\section*{Plasmaron singularity from hole--plasmon velocity matching}

\textbf{Problem.} A graphene sheet is doped with electrons. A hole is created at the Dirac point, $k=0$. Find the energy at which the imaginary part of its $G_0W$ self-energy diverges through plasmon emission, find the form of the divergence to leading order in weak coupling, and evaluate the result for a model of gold-intercalated graphene on SiC.

\subsection*{1. Premises and conventions}

The temperature is zero and the sheet is clean. The bands are $s\hbar v k$ with $s=\pm1$, and the spin and valley degeneracy is $g=4$. Energies are measured from the Fermi level, so
\begin{equation}
\xi_s(k)=s\hbar v k-E_F,\qquad E_F=\hbar v k_F,\qquad n=\frac{g k_F^2}{4\pi}.
\end{equation}
The bare Dirac point lies at $-E_F$. The surroundings of the sheet enter through a constant $\kappa$. The coupling constant and the Coulomb interaction are
\begin{equation}
\alpha=\frac{e^2}{4\pi\varepsilon_0\kappa\hbar v},\qquad
V(q)=\frac{e^2}{2\varepsilon_0\kappa q}=\frac{2\pi\alpha\hbar v}{q}.
\end{equation}
The screened interaction is $W=V/\epsilon$, with $\epsilon(q,\omega)=1-V(q)\chi(q,\omega)$ in the random-phase approximation. All response functions are retarded. Coupling is weak, $g\alpha\ll1$, and the natural scales are
\begin{equation}
Q=g\alpha k_F,\qquad E_0=\hbar vQ=g\alpha E_F,\qquad u=\frac{q}{Q},\qquad \lambda=\frac{\hbar\omega}{E_0}.
\end{equation}
The limit $g\alpha\to0$ is taken at fixed $u$ and $\lambda$. Then $q/k_F=g\alpha u$ and $\hbar\omega/E_F=g\alpha\lambda$ both tend to zero.

\subsection*{2. Dielectric function}

For $q\ll k_F$ the intraband overlap tends to 1, and the difference of occupations becomes $\delta(\xi)\,\hbar vq\cos\theta$, where $\theta$ is the angle between $\mathbf k$ and $\mathbf q$. The density of states at the Fermi level is $gk_F/(2\pi\hbar v)$. With $x=\omega/(vq)>1$,
\begin{equation}
\chi=\frac{gk_F}{2\pi\hbar v}\int_0^{2\pi}\frac{d\theta}{2\pi}\,\frac{\cos\theta}{x-\cos\theta}
=\frac{gk_F}{2\pi\hbar v}\left[\frac{x}{\sqrt{x^2-1}}-1\right].
\end{equation}
The interband part has the overlap $q^2\sin^2\theta/(4k^2)$ and the transition energy $2\hbar vk$, to leading order in $q/k$. Since $\hbar\omega\ll 2E_F$, the resonant and antiresonant terms add to $-1/(\hbar vk)$. Transitions from the lower band into empty states with $k>k_F$ give
\begin{equation}
\chi_{\rm inter}=-g\int_{k>k_F}\frac{d^2k}{(2\pi)^2}\,\frac{q^2\sin^2\theta}{4k^2}\,\frac{1}{\hbar vk}
=-\frac{gq^2}{16\pi\hbar vk_F}.
\end{equation}
This adds $-V\chi_{\rm inter}=(g\alpha)^2u/8$ to $\epsilon$, which vanishes in the stated limit. Because $V(q)\,gk_F/(2\pi\hbar v)=1/u$ and $x=\lambda/u$, what remains is
\begin{equation}
\epsilon(u,\lambda)=1-\frac1u\left[\frac{\lambda}{\sqrt{\lambda^2-u^2}}-1\right],\qquad \lambda>u.
\end{equation}

\subsection*{3. Plasmon energy and weight}

The plasmon energy is $\hbar\omega_{\rm pl}=E_0w(u)$, where $\epsilon(u,w)=0$. This condition reads $(1+u)\sqrt{w^2-u^2}=w$. Squaring and solving for $w^2$,
\begin{equation}
w^2=\frac{u(1+u)^2}{u+2}=u^2+\frac{u}{u+2}.
\end{equation}
Since $w>u$, the plasmon lies above the intraband continuum. Differentiation of $\epsilon$ at fixed $u$ gives
\begin{equation}
\frac{\partial\epsilon}{\partial\lambda}=\frac{u}{(\lambda^2-u^2)^{3/2}}.
\end{equation}
At the zero of $\epsilon$, where $w^2-u^2=u/(u+2)$, the inverse of this slope is
\begin{equation}
r(u)=\frac1u\left(\frac{u}{u+2}\right)^{3/2}.
\end{equation}
The plasmon part of the loss function is therefore
\begin{equation}
{\rm Im}\,\frac1\epsilon=-\pi\,r(u)\,\delta\bigl(\lambda-w(u)\bigr).
\end{equation}

\subsection*{4. Self-energy of the hole}

Let $P_s(\mathbf q)=\frac12(1+s\,\boldsymbol\sigma\cdot\hat{\mathbf q})$ project on band $s$. At $k=0$ the internal electron has momentum $\mathbf q$, and the retarded $G_0W$ self-energy obeys
\begin{equation}
{\rm Im}\,\Sigma(0,E)=\sum_s\int\!\frac{d^2q}{(2\pi)^2}\,P_s\,
{\rm Im}\,W\!\left(q,\tfrac{E-\xi_s}{\hbar}\right)\bigl[n_B(E-\xi_s)+n_F(-\xi_s)\bigr].
\end{equation}
Here $n_B$ and $n_F$ are the Bose and Fermi functions. At zero temperature and $E<0$ the bracket equals $-1$ for $E<\xi_s<0$ and vanishes otherwise. ${\rm Im}\,W$ is odd in frequency, so the integrand becomes $+P_s\,{\rm Im}\,W(q,(\xi_s-E)/\hbar)$. An electron from the filled state $\xi_s$ drops into the hole, and the energy $\xi_s-E$ goes into an excitation.

$W$ depends on $|\mathbf q|$, so the angular average replaces $P_s$ by $\frac12$ times the unit matrix. Write $E=-E_F-E_0y$ with $y>0$. The energy passed on is then $\xi_s-E=E_0(y+su)$. With $qV(q)=2\pi\alpha\hbar v$,
\begin{equation}
{\rm Im}\,\Sigma(0,E)=\frac{\alpha E_0}{2}\sum_s\int du\;{\rm Im}\,\frac{1}{\epsilon(u,\,y+su)}.
\end{equation}
The integration covers $y+su>0$. For $s=+1$ it also requires $q<k_F$, that is $u<1/(g\alpha)$, which holds at fixed $u$ in the weak-coupling limit.

\textbf{Upper band, $s=+1$.} The energy passed on exceeds $\hbar vq$, so the intraband continuum is not reached. Plasmon emission requires
\begin{equation}
y=d(u)\equiv w(u)-u,
\end{equation}
which is the energy balance $E=\hbar vq-E_F-\hbar\omega_{\rm pl}(q)$. Integrating the delta function over its roots $u_i$ gives
\begin{equation}
{\rm Im}\,\Sigma_+(0,E)=-\frac{\pi}{2}\,\alpha E_0\sum_i\frac{r(u_i)}{|d'(u_i)|}.
\end{equation}

\textbf{Lower band, $s=-1$.} Plasmon emission requires $y=u+w(u)$. The right side rises with slope $1+w'>1$, so there is one root and its contribution is finite. The intraband continuum is reached for $y/2<u<y$. There, with $x<1$,
\begin{equation}
\epsilon=1+\frac1u+\frac{i}{u}\,\frac{x}{\sqrt{1-x^2}},
\end{equation}
hence $|1/\epsilon|<1$, and this contribution has magnitude below $\alpha E_0y/4$. The lower band produces no divergence at finite $y>0$.

\subsection*{5. Velocity matching}

The sum for the upper band diverges where $d'(u)=0$, that is $w'(u)=1$. In physical units the condition is
\begin{equation}
\frac{d\omega_{\rm pl}}{dq}=v .
\end{equation}
The plasmon and the final hole state then have the same group velocity. Differentiating $w^2$ gives
\begin{equation}
ww'=u+\frac{1}{(u+2)^2}.
\end{equation}
Setting $w'=1$ and squaring both positive sides,
\begin{equation}
u^2+\frac{u}{u+2}=u^2+\frac{2u}{(u+2)^2}+\frac{1}{(u+2)^4}.
\end{equation}
Cancel $u^2$ and multiply by $(u+2)^4$. The result is $u(u+2)^3-2u(u+2)^2=1$, or $u^2(u+2)^2=1$. The positive solution satisfies $u(u+2)=1$, so
\begin{equation}
u_*=\sqrt2-1,\qquad q_*=(\sqrt2-1)\,g\alpha k_F.
\end{equation}
Since $u_*+2=1/u_*$, the plasmon energy there follows from $w=(1+u)\sqrt{u/(u+2)}$:
\begin{equation}
w_*=\sqrt2\,u_*=2-\sqrt2,\qquad d_*=w_*-u_*=3-2\sqrt2 .
\end{equation}
The function $d(u)$ is positive for $u>0$. It vanishes at $u=0$ and, because $d=[u/(u+2)]/(w+u)$, also as $u\to\infty$. Its one stationary point is therefore its maximum, and the energy $E=-E_F-E_0d(u)$ has its minimum there:
\begin{equation}
\boxed{E_*=-E_F\left[1+(3-2\sqrt2)\,g\alpha\right]}
\end{equation}

\subsection*{6. Form of the divergence}

Differentiating $ww'$ once more gives
\begin{equation}
w'^2+ww''=1-\frac{2}{(u+2)^3}.
\end{equation}
At $u_*$, where $w'=1$ and $1/(u_*+2)=u_*$, this yields $w_*w''_*=-2u_*^3$. Hence
\begin{equation}
d''(u_*)=w''_*=-\sqrt2\,u_*^2,\qquad r(u_*)=\frac{(u_*^2)^{3/2}}{u_*}=u_*^2 .
\end{equation}
Just below the maximum, $y=d_*-\frac12|d''_*|(u-u_*)^2$. The two roots have equal $|d'|=\sqrt{2|d''_*|(d_*-y)}$ to leading order, so
\begin{equation}
\sum_i\frac{r(u_i)}{|d'(u_i)|}\simeq\frac{2u_*^2}{\sqrt{2\sqrt2\,u_*^2\,(d_*-y)}}=\frac{2^{1/4}u_*}{\sqrt{d_*-y}} .
\end{equation}
With $E-E_*=E_0(d_*-y)$, the leading term as $E\to E_*$ from above is
\begin{equation}
\boxed{{\rm Im}\,\Sigma(0,E)\simeq-\frac{\pi}{2}\,2^{1/4}(\sqrt2-1)\,\alpha E_0\sqrt{\frac{E_0}{E-E_*}}}
\end{equation}
For $y>d_*$, that is $E<E_*$, the upper-band condition has no root. The inverse-square-root divergence is one-sided and opens toward higher energy.

The distance of the singularity from the bare Dirac point is
\begin{equation}
\Delta=-E_F-E_*=(3-2\sqrt2)\,g\alpha E_F .
\end{equation}
It is $E_F$ times a function of $\alpha$. At fixed $\alpha$ and $v$ it grows as $\sqrt n$, because $E_F=\hbar v\sqrt{4\pi n/g}$.

\subsection*{7. Result with the square-root plasmon}

For $u\to0$ the dispersion becomes $w=\sqrt{u/2}$, or
\begin{equation}
\hbar\omega_{\rm pl}=E_F\sqrt{\frac{g\alpha q}{2k_F}} .
\end{equation}
If this form is used at all $q$, the condition $w'=1/\sqrt{8u}=1$ gives $u=1/8$, $w=1/4$ and $d=1/8$:
\begin{equation}
q_*^{(0)}=\frac{g\alpha k_F}{8},\qquad E_*^{(0)}=-E_F\left(1+\frac{g\alpha}{8}\right).
\end{equation}
The next term of the expansion is $w^2=u/2+3u^2/4+\dots$. At $u=1/8$ its ratio to the first term is $3u/2=3/16$, independent of $\alpha$. The correction thus persists as $\alpha\to0$. The shift $\Delta$ of the full intraband response is larger than the square-root value by the factor $8(3-2\sqrt2)=$ 1.37.

How does the square-root form change the point of velocity matching? The plot shows the plasmon energy minus $\hbar vq$, in units of $E_0$, against $u=q/Q$ for both dispersions in the weak-coupling limit. Velocity matching is the maximum of each curve: the full intraband response has a higher and broader maximum, at $u_*=\sqrt2-1$ instead of $u=1/8$.

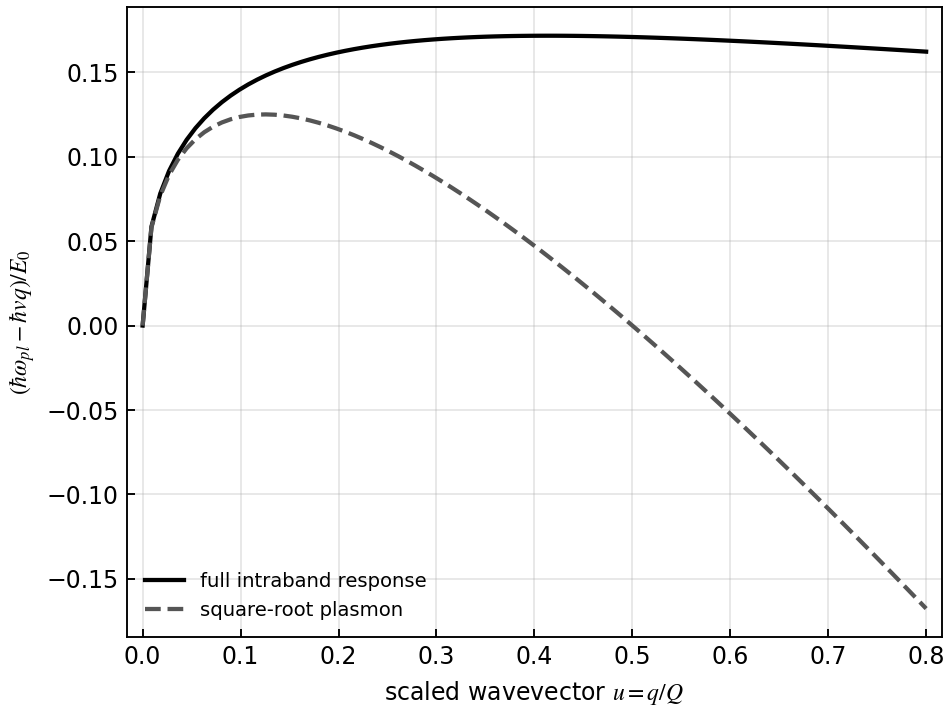

\subsection*{8. Numerical illustration}

Gold-intercalated graphene on SiC is represented by a model sheet with assumed velocity $v=$ 10⁶ m/s, assumed Fermi energy $E_F=$ 0.4 eV (electron doping) and assumed constant $\kappa=$ 40 for the combined screening by gold and substrate. The numbers below belong to this model.

The Fermi wavevector is 0.608 nm$^{-1}$ and the electron density is 1.18 × 10¹³ cm$^{-2}$. The coupling constant is $\alpha=$ 0.0547, so $g\alpha=$ 0.219 and $E_0=$ 87.5 meV. Velocity matching occurs at
\[
q_*=(\sqrt2-1)g\alpha k_F,
\]
which equals 0.0551 nm$^{-1}$. The ratio $q_*/k_F=$ 0.0906 is below one tenth, and the interband term $(g\alpha)^2u_*/8=$ 0.00248 is below one hundredth.

The energy balance at $q_*$ is:

\begin{center}
\begin{tabular}{lr}
Quantity & Value (meV)\\ \hline
$\hbar vq_*$ & 36.2\\
$\hbar\omega_{\rm pl}(q_*)$ & 51.3\\
$\Delta=\hbar\omega_{\rm pl}(q_*)-\hbar vq_*$ & 15.0\\
$E_*=-E_F-\Delta$ & −415.0
\end{tabular}
\end{center}

At 1 meV above $E_*$, the leading singular term of ${\rm Im}\,\Sigma$ is −34.6 meV. The square-root plasmon would give a shift of 10.9 meV in place of $\Delta$. The plasmaron singularity of the model therefore lies 15.0 meV below the bare Dirac point.